\section*{Premises}

I consider a system of symmetry $D_3$ in which two electronic states of species $E$ are coupled to two nuclear coordinates $Q_x=\rho\cos\phi$ and $Q_y=\rho\sin\phi$ of the same species, with mass $M$ and harmonic frequency $\omega$. The electronic basis is real and independent of the coordinates, so a vibronic state is a single-valued two-component function $\Psi(\rho,\phi)$. I use three premises.

(i) The Hamiltonian contains a linear coupling $k>0$ and a quadratic coupling $g>0$, and no further coordinate, overall rotation or spin:
\begin{equation}
H_{\rm tot}=-\frac{\hbar^2}{2M}\nabla^2+\frac12M\omega^2\rho^2+W,\qquad
W=\begin{pmatrix}\mathrm{Re}\,z&-\mathrm{Im}\,z\\-\mathrm{Im}\,z&-\mathrm{Re}\,z\end{pmatrix},
\label{eq:Htot}
\end{equation}
where $\nabla$ acts in the $(Q_x,Q_y)$ plane and
\begin{equation}
z=k\rho\,e^{i\phi}+g\rho^2e^{-2i\phi}.
\label{eq:z}
\end{equation}

(ii) The electronic state is the lower eigenvector of $W$. I drop the non-adiabatic coupling to the upper eigenvector and keep the diagonal correction.

(iii) The linear coupling is strong. With the definitions
\begin{equation}
\rho_0=\frac{k}{M\omega^2},\quad E_{\rm JT}=\frac{k^2}{2M\omega^2},\quad
\alpha=\frac{\hbar^2}{2M\rho_0^2},\quad \beta=g\rho_0^2,\quad
\lambda=\rho_0\sqrt{\frac{M\omega}{\hbar}},
\label{eq:defs}
\end{equation}
I treat $\lambda$ as large at fixed $\eta=\beta/\alpha$ and fixed quantum numbers, and I keep the terms of the Hamiltonian through order $\hbar\omega\lambda^{-2}$.

To fix the symmetry labels I need the action of the group on $\Psi$. Equation~\eqref{eq:z} gives $z(\phi+2\pi/3)=e^{2\pi i/3}z(\phi)$ and $z(-\phi)=z(\phi)^*$. Let $R$ be the matrix of a counterclockwise rotation by $2\pi/3$ and let $\sigma_z=\mathrm{diag}(1,-1)$. Then $W(\phi+2\pi/3)=RW(\phi)R^{T}$ and $W(-\phi)=\sigma_zW(\phi)\sigma_z$, so the operations
\begin{equation}
(C\Psi)(\phi)=R\,\Psi(\phi-2\pi/3),\qquad (S\Psi)(\phi)=\sigma_z\Psi(-\phi)
\label{eq:CS}
\end{equation}
commute with $H_{\rm tot}$. They represent the threefold and a twofold rotation. I call a state with $C=1$ an $A_1$ state if $S=+1$ and an $A_2$ state if $S=-1$. A pair with $C=e^{\pm2\pi i/3}$ is an $E$ level.

\section*{The sign change of the electronic state}

I write $z=|z|e^{i\theta}$. The eigenvalues of $W$ are $\pm|z|$, and multiplication by $W$ shows that the normalised real vector
\begin{equation}
v(\theta)=\begin{pmatrix}\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}
\label{eq:v}
\end{equation}
belongs to $-|z|$. With $\epsilon=g\rho/k$ I have $z=k\rho\,e^{i\phi}(1+\epsilon e^{-3i\phi})$. The two sheets therefore meet at the origin and at the three points with $\rho=k/g$ and $\cos3\phi=-1$. For $0<\rho<k/g$ the factor $1+\epsilon e^{-3i\phi}$ has a positive real part, and a continuous choice of the phase is
\begin{equation}
\theta=\phi-\arctan\frac{\epsilon\sin3\phi}{1+\epsilon\cos3\phi}.
\label{eq:theta}
\end{equation}
The second term is odd in $\phi$ and has the period $2\pi/3$. Hence
\begin{equation}
\theta(\phi+2\pi/3)=\theta(\phi)+2\pi/3,\qquad \theta(-\phi)=-\theta(\phi).
\label{eq:thsym}
\end{equation}
One circuit of the origin increases $\theta$ by $2\pi$, and by Eq.~\eqref{eq:v} it turns $v$ into $-v$. Premise (ii) means $\Psi=\psi\,v$ with a scalar nuclear function $\psi$. Since $\Psi$ is single-valued, $\psi$ has to compensate the sign:
\begin{equation}
\psi(\rho,\phi+2\pi)=-\psi(\rho,\phi).
\label{eq:anti}
\end{equation}

\section*{Reduction to a ring}

I apply $H_{\rm tot}$ to $\psi v$ and project on $v$. Equation~\eqref{eq:v} gives $v^T\nabla v=0$ and $v^T\nabla^2v=-|\nabla\theta|^2/4$, so $\psi$ is governed by
\begin{equation}
H_-=-\frac{\hbar^2}{2M}\nabla^2+\frac{\hbar^2}{8M}|\nabla\theta|^2+U,\qquad
U=\frac12M\omega^2\rho^2-k\rho\sqrt{1+2\epsilon\cos3\phi+\epsilon^2}.
\label{eq:Hminus}
\end{equation}
To order the terms I rewrite the definitions \eqref{eq:defs} as
\begin{equation}
E_{\rm JT}=\frac{\lambda^2}{2}\hbar\omega,\qquad
\alpha=\frac{\hbar\omega}{2\lambda^2},\qquad
\epsilon_0\equiv\frac{g\rho_0}{k}=\frac{\beta}{2E_{\rm JT}}=\frac{\eta}{2\lambda^4}.
\label{eq:scales}
\end{equation}
For large $\lambda$ we have $\epsilon_0<1$, so the circle $\rho=\rho_0$ encloses the central intersection and none of the other three, as Eq.~\eqref{eq:anti} requires.

The square root in $U$ equals $1+\epsilon\cos3\phi+O(\epsilon^2)$. Completing the square in $\rho$, I obtain
\begin{equation}
U=-E_{\rm JT}+\frac12M\omega^2(\rho-\rho_0)^2-g\rho^2\cos3\phi+O(k\rho\epsilon^2).
\label{eq:U}
\end{equation}
Equation~\eqref{eq:theta} gives $|\nabla\theta|^2=\rho^{-2}[1+O(\epsilon)]$. Near $\rho_0$ the two remainders contribute energies of order $E_{\rm JT}\epsilon_0^2$ and $\alpha\epsilon_0$. By Eq.~\eqref{eq:scales} both are of order $\hbar\omega\lambda^{-6}$, and premise (iii) removes them.

Next I eliminate the first radial derivative by setting $\psi=u/\sqrt\rho$:
\begin{equation}
\nabla^2\psi=\frac{1}{\sqrt\rho}\left(\partial_\rho^2+\frac{1}{4\rho^2}+\frac{1}{\rho^2}\partial_\phi^2\right)u.
\end{equation}
The middle term adds $-\hbar^2/(8M\rho^2)$ to the Hamiltonian and cancels the diagonal correction $+\hbar^2/(8M\rho^2)$. With $\hat\jmath=-i\partial_\phi$ and $\rho=\rho_0(1+s/\lambda)$, the Hamiltonian $H_u$ that acts on $u$ is given by
\begin{equation}
\frac{H_u+E_{\rm JT}}{\hbar\omega}=\frac12\left(-\partial_s^2+s^2\right)
+\frac{1}{2\lambda^2}\left[\frac{\hat\jmath^{\,2}}{(1+s/\lambda)^2}-\eta\,(1+s/\lambda)^2\cos3\phi\right].
\label{eq:Hu}
\end{equation}
The first term confines $s$ to values of order one. Its eigenfunctions have Gaussian tails at $\rho=0$ and $\rho=k/g$, which vanish faster than any power of $1/\lambda$, so I let $s$ run over the whole line. The dependence of the square bracket on $s$ enters at order $\lambda^{-3}$, and by premise (iii) I set $s=0$ there.

The variables now separate. The function $u$ is the product of an oscillator function of $s$, with quantum number $n_\rho$, and an angular function $\chi(\phi)$. The total energy is $-E_{\rm JT}+\hbar\omega(n_\rho+\frac12)+\mathcal E$, where
\begin{equation}
H\chi=\mathcal E\chi,\qquad H=\alpha\hat\jmath^{\,2}-\beta\cos3\phi,\qquad
\chi(\phi+2\pi)=-\chi(\phi).
\label{eq:ring}
\end{equation}
The angular potential has three minima of value $-\beta$, at $\phi=0$ and $\pm2\pi/3$, and three maxima of value $+\beta$ between them. The barrier to pseudorotation is thus $2\beta$. For $\beta=0$ the solutions are $e^{ij\phi}$ with $j=\pm\frac12,\pm\frac32,\dots$ and energies $\alpha j^2$.

\section*{Mathieu's equation and its exponents}

I substitute $x=3\phi/2$ and $y(x)=\chi(\phi)$, so that $\partial_\phi^2=\frac94\partial_x^2$ and $\cos3\phi=\cos2x$. Dividing Eq.~\eqref{eq:ring} by $-9\alpha/4$ gives
\begin{equation}
y''+\left(\frac{4\mathcal E}{9\alpha}+\frac{4\beta}{9\alpha}\cos2x\right)y=0.
\end{equation}
I define Mathieu's equation as $y''+(a-2q\cos2x)y=0$ and read off
\begin{equation}
a=\frac{4\mathcal E}{9\alpha},\qquad q=-\frac{2\beta}{9\alpha}.
\label{eq:aq}
\end{equation}
Moving the origin of $\phi$ by $\pi/3$, from a minimum to a maximum, reverses the sign of the cosine. The sign of $q$ thus reflects my choice of origin, and the set of eigenvalues depends on $|q|=2\beta/(9\alpha)$.

The translation $\phi\to\phi+2\pi/3$, which is $x\to x+\pi$, is unitary on the antiperiodic functions and commutes with $H$. I can therefore choose the eigenfunctions in Floquet form,
\begin{equation}
y(x+\pi)=e^{i\pi\nu}y(x),
\label{eq:floquet}
\end{equation}
with a real exponent $\nu$ defined modulo 2. Three such translations make one circuit, so antiperiodicity demands $e^{3\pi i\nu}=-1$. The solutions are
\begin{equation}
\nu=+\tfrac13,\qquad \nu=-\tfrac13,\qquad \nu=1\pmod 2.
\label{eq:nu}
\end{equation}

The symmetry species belongs to the product $\chi v$, so I have to transform the electronic factor as well. Equation~\eqref{eq:v} gives $R\,v(\theta-2\pi/3)=-v(\theta)$ and $\sigma_zv(-\theta)=-v(\theta)$. With Eq.~\eqref{eq:thsym}, the operations \eqref{eq:CS} then act on the angular function as
\begin{equation}
C:\ \chi(\phi)\to-\chi(\phi-2\pi/3),\qquad S:\ \chi(\phi)\to-\chi(-\phi).
\label{eq:CSchi}
\end{equation}
A Floquet solution has $C=-e^{-i\pi\nu}$. For $\nu=\pm\frac13$ this equals $e^{\pm2\pi i/3}$. The operation $S$ exchanges these two exponents and preserves the energy, so they form a degenerate $E$ level.

For $\nu=1$ I find $C=1$. This class is mapped into itself by $S$, so its solutions can be chosen even or odd in $\phi$. Because of the minus sign in Eq.~\eqref{eq:CSchi}, an even $\chi$ is $A_2$ and an odd $\chi$ is $A_1$. The even and odd solutions that change sign under $x\to x+\pi$ are the Mathieu functions $\mathrm{ce}_{2m+1}(x,q)$ and $\mathrm{se}_{2m+1}(x,q)$, with characteristic values $a_{2m+1}(q)$ and $b_{2m+1}(q)$ for $m=0,1,\dots$ If $a^{(m)}(\nu,q)$ denotes the ascending characteristic values at exponent $\nu$, the spectrum is
\begin{equation}
\mathcal E_E^{(m)}=\frac{9\alpha}{4}a^{(m)}(\tfrac13,q),\qquad
\mathcal E_{A_2}^{(m)}=\frac{9\alpha}{4}a_{2m+1}(q),\qquad
\mathcal E_{A_1}^{(m)}=\frac{9\alpha}{4}b_{2m+1}(q).
\label{eq:spectrum}
\end{equation}
This result holds under premises (i) to (iii) at any fixed $\eta$. I omit the superscript for $m=0$.

\section*{Recurrence and order of the levels}

Condition \eqref{eq:floquet} allows the Fourier series $\chi=\sum_jc_je^{ij\phi}$ with $j=3\nu/2+3n$ and integer $n$. Since $\cos3\phi$ changes $j$ by $\pm3$ with amplitude $\frac12$, Eq.~\eqref{eq:ring} becomes
\begin{equation}
(\alpha j^2-\mathcal E)\,c_j-\frac\beta2\,(c_{j+3}+c_{j-3})=0.
\label{eq:rec}
\end{equation}
For $\nu=\frac13$ the chain is $j=\dots,-\frac{11}2,-\frac52,\frac12,\frac72,\frac{13}2,\dots$, and no two of its members have the same $j^2$. For $\nu=1$ it is $j=\pm\frac32,\pm\frac92,\dots$, and parity gives $c_{-j}=\pm c_j$. Here and below the upper sign belongs to $A_2$ and the lower to $A_1$. I keep the positive $j$ of this chain, whose first equation becomes
\begin{equation}
\left(\frac{9\alpha}{4}\mp\frac\beta2-\mathcal E\right)c_{3/2}-\frac\beta2\,c_{9/2}=0.
\label{eq:first}
\end{equation}

The $A_2$ and $A_1$ matrices differ in this one diagonal element. I interpolate between them by writing it as $9\alpha/4+t\beta/2$ with $-1\le t\le1$. For an eigenvector normalised on the positive $j$, the Hellmann--Feynman theorem gives $d\mathcal E/dt=\beta|c_{3/2}|^2/2$. The coefficient $c_{3/2}$ cannot vanish, because the recurrence would then make all the others vanish. Each $A_1$ level therefore lies strictly above the $A_2$ level with the same $m$. By the interlacing theorem for a positive change of rank one, it does not lie above the next $A_2$ level.

To place the $E$ levels I use the oscillation theorem for Hill's equation with a real periodic coefficient. It states that the bands $a^{(m)}(\nu,q)$ do not overlap, and that on $0\le\nu\le1$ they increase strictly with $\nu$ for even $m$ and decrease strictly for odd $m$. In the lowest band $\nu=\frac13$ thus lies below $\nu=1$, and in the next band above it. For every $\beta>0$ the ring spectrum begins with
\begin{equation}
\mathcal E_E<\mathcal E_{A_2}<\mathcal E_{A_1}<\mathcal E_E^{(1)},
\label{eq:order}
\end{equation}
and its ground level is doubly degenerate.

\section*{Expansion for a small barrier}

I now add the premise that $\eta$ is small. The chain $\nu=\frac13$ has no degeneracy at $\beta=0$, and the perturbation has no diagonal elements in it. The leading shift of the level $j$ is therefore of second order:
\begin{equation}
\mathcal E-\alpha j^2\simeq\frac{\beta^2}{4\alpha}\left[\frac{1}{j^2-(j+3)^2}+\frac{1}{j^2-(j-3)^2}\right]
=\frac{\beta^2}{2\alpha\,(4j^2-9)}.
\label{eq:second}
\end{equation}
This is $-\beta^2/(16\alpha)$ for $|j|=\frac12$ and $+\beta^2/(32\alpha)$ for $|j|=\frac52$.

To obtain the next term for the ground level I put $\delta=\mathcal E_E/\alpha-\frac14$. The differences $j^2-\frac14$ are $12,42,\dots$ along $j=\frac72,\frac{13}2,\dots$ and $6,30,\dots$ along $j=-\frac52,-\frac{11}2,\dots$ Solving Eq.~\eqref{eq:rec} for the ratios of successive decaying coefficients gives
\begin{equation}
\frac{c_{7/2}}{c_{1/2}}=\cfrac{\eta/2}{12-\delta-\cfrac{\eta^2/4}{42-\delta-\cdots}},\qquad
\frac{c_{-5/2}}{c_{1/2}}=\cfrac{\eta/2}{6-\delta-\cfrac{\eta^2/4}{30-\delta-\cdots}},
\label{eq:ratios}
\end{equation}
and the equation for $j=\frac12$ reads
\begin{equation}
\delta=-\frac\eta2\,\frac{c_{7/2}+c_{-5/2}}{c_{1/2}}.
\label{eq:delta}
\end{equation}
At lowest order the ratios are $\eta/24$ and $\eta/12$, which reproduces $\delta=-\eta^2/16$. I insert this value in the denominators and expand once more. The term of fourth order is
\begin{equation}
\frac{\eta^4}{4}\left[\frac1{12^2}\left(\frac1{16}-\frac1{4\cdot42}\right)+\frac1{6^2}\left(\frac1{16}-\frac1{4\cdot30}\right)\right]=\frac{17\,\eta^4}{35840}.
\end{equation}
Equations~\eqref{eq:ratios} and \eqref{eq:delta} together contain $\eta$ through $\eta^2$, so odd orders are absent and
\begin{equation}
\mathcal E_E=\frac\alpha4-\frac{\beta^2}{16\alpha}+\frac{17\,\beta^4}{35840\,\alpha^3}+O(\alpha\eta^6).
\label{eq:EE}
\end{equation}
The same ratios give the normalised angular density of either Floquet component,
\begin{equation}
|\chi|^2=\frac1{2\pi}\left[1+2\left(\frac\eta{24}+\frac\eta{12}\right)\cos3\phi+O(\eta^2)\right]
=\frac1{2\pi}\left[1+\frac\eta4\cos3\phi+O(\eta^2)\right],
\label{eq:density}
\end{equation}
whose first-order term accumulates probability at the three minima.

For $j=\pm\frac32$ the perturbation connects the two degenerate states directly, and Eq.~\eqref{eq:first} already contains this coupling on its diagonal. I put $\delta'=\mathcal E/\alpha-\frac94$. The differences $j^2-\frac94$ are $18,54,\dots$ along $j=\frac92,\frac{15}2,\dots$, and elimination of the higher coefficients gives
\begin{equation}
\delta'=\mp\frac\eta2-\cfrac{\eta^2/4}{18-\delta'-\cfrac{\eta^2/4}{54-\delta'-\cdots}}.
\end{equation}
Through third order I may replace the denominator by $18\pm\eta/2$. Expanding it, I find
\begin{equation}
\mathcal E_{A_2,A_1}=\frac{9\alpha}{4}\mp\frac\beta2-\frac{\beta^2}{72\alpha}\pm\frac{\beta^3}{2592\,\alpha^2}+O(\alpha\eta^4).
\label{eq:EA}
\end{equation}
The two continued fractions turn into each other under $\eta\to-\eta$, so the even orders cancel in the splitting:
\begin{equation}
\mathcal E_{A_1}-\mathcal E_{A_2}=\beta-\frac{\beta^3}{1296\,\alpha^2}+O(\alpha\eta^5).
\label{eq:split}
\end{equation}
To first order the $|j|=\frac32$ level splits by $\beta$, which is half the barrier, while the $|j|=\frac12$ level stays degenerate and does not move. Subtracting Eq.~\eqref{eq:EE} from the $A_2$ branch of Eq.~\eqref{eq:EA} gives the lowest excitation energy of the ring,
\begin{equation}
\Delta=\mathcal E_{A_2}-\mathcal E_E=2\alpha-\frac\beta2+\frac{7\beta^2}{144\,\alpha}+O(\alpha\eta^3).
\label{eq:gap}
\end{equation}

\section*{When the barrier lies below the zero-point level}

I say that the barrier lies below the angular zero-point level if $\mathcal E_E>\beta$. The difference $\mathcal E_E-\beta$ equals $\alpha/4$ at $\beta=0$. By the Hellmann--Feynman theorem its derivative with respect to $\beta$ is $-\langle\cos3\phi\rangle-1$, which is negative. The trial function $e^{i\phi/2}$ gives $\mathcal E_E\le\alpha/4$, so the difference passes through zero once, at some $\eta_*\le\frac14$. At second order the crossing obeys
\begin{equation}
\frac14-\frac{\eta_*^2}{16}=\eta_*,\qquad \eta_*=2\sqrt{17}-8.
\end{equation}
Solving Eqs.~\eqref{eq:ratios} and \eqref{eq:delta} with $\delta=\eta-\frac14$ gives $\eta_*=0.2462$, in agreement with this expression to the four figures shown.

The ring energy $\mathcal E/\alpha$ of the three lowest levels, obtained by diagonalising the recurrence \eqref{eq:rec}, is plotted against $\eta$ together with the barrier top $\mathcal E=\beta$. The $A_2$ and $A_1$ levels separate almost linearly from their common value $\frac94$, while the $E$ level stays degenerate and falls only quadratically from $\frac14$. The rising barrier top crosses this ground level at $\eta_*=0.2462$.

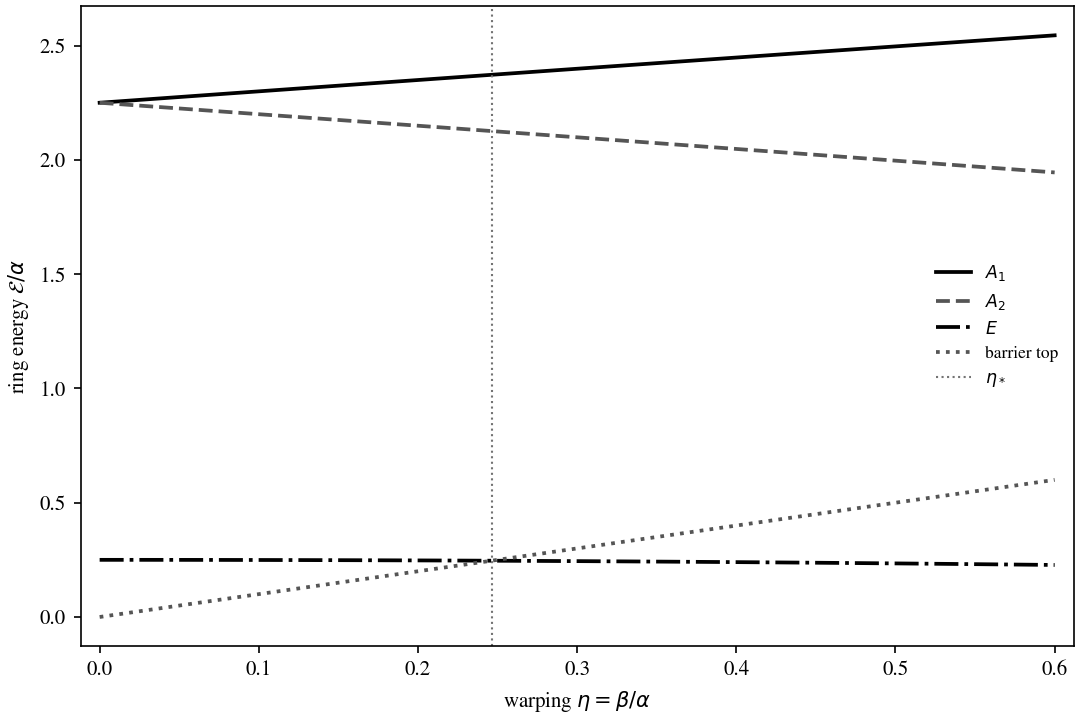

The existence of the interval $0<\eta<\eta_*$ is a consequence of the sign change \eqref{eq:anti}. If $\chi$ were periodic, a constant would be an admissible trial function. The lowest eigenvalue of $H$ would then be at most zero, and so below the barrier top for every $\beta>0$.

\section*{Numerical illustration: a model of Li$_3$}

I take three lithium atoms of mass 7.016 amu each and assume that premises (i) to (iii) describe their motion about the equilateral configuration. I define $Q_x$ and $Q_y$ as amplitudes along orthonormal vectors in the space of the nine Cartesian displacements, so that $M$ is the mass of one atom. I assume a trough radius $\rho_0=0.5$~\AA, a vibrational quantum $\hbar\omega=30$ meV and a warping amplitude $\beta=0.25$ meV. All the numbers that follow belong to the ring Hamiltonian of this model.

Equations~\eqref{eq:defs} and \eqref{eq:scales} give $k=755$ meV/\AA, $g=1$ meV/\AA$^2$, $E_{\rm JT}=189$ meV and $\lambda^2=12.6$. The value $\epsilon_0=0.00066$ is below one, so the ring encloses the central intersection alone. The pseudorotational constant is $\alpha=1.192$ meV. Hence $\eta=0.2098$, which is below $\eta_*$, and $q=-0.0466$.

I diagonalise the recurrence \eqref{eq:rec} with $|j|\le\frac{39}{2}$ and compare the eigenvalues with Eqs.~\eqref{eq:second} and \eqref{eq:EA} taken through second order. The energies are in meV, and the last column follows from Eq.~\eqref{eq:aq}.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Level & $|j|$ at $\beta=0$ & $\nu$ & $\alpha j^2$ & second order & diagonalised & $a$\\
\hline
$E$ & $1/2$ & $\pm1/3$ & 0.297902 & 0.294624 & 0.294625 & 0.10989\\
$A_2$ & $3/2$ & $1$ & 2.681117 & 2.555389 & 2.555393 & 0.95311\\
$A_1$ & $3/2$ & $1$ & 2.681117 & 2.805389 & 2.805384 & 1.04635\\
$E$ & $5/2$ & $\pm1/3$ & 7.447547 & 7.449186 & 7.449185 & 2.77839\\
\hline
\end{tabular}
\end{center}

The levels follow the order \eqref{eq:order}. The ground level is lowered by 0.003277 meV, against $\beta^2/(16\alpha)=0.003278$ meV. The $A_1$--$A_2$ splitting is 0.249992 meV, and the cubic term of Eq.~\eqref{eq:split} accounts for its shortfall from $\beta$ to within one percent of that shortfall. The warping reduces the lowest excitation energy from $2\alpha=2.383$ meV to $\Delta=2.261$ meV.

Measured from the minima, the barrier is $2\beta=0.500$ meV and the angular zero-point level is $\mathcal E_E+\beta=0.545$ meV. The ground level thus lies 0.0446 meV above the barrier top, before the radial zero-point energy $\hbar\omega/2=15$ meV is added. By Eq.~\eqref{eq:density} each of its Floquet components extends round the whole ring, with a first-order density modulation of relative amplitude $\eta/4=0.0525$.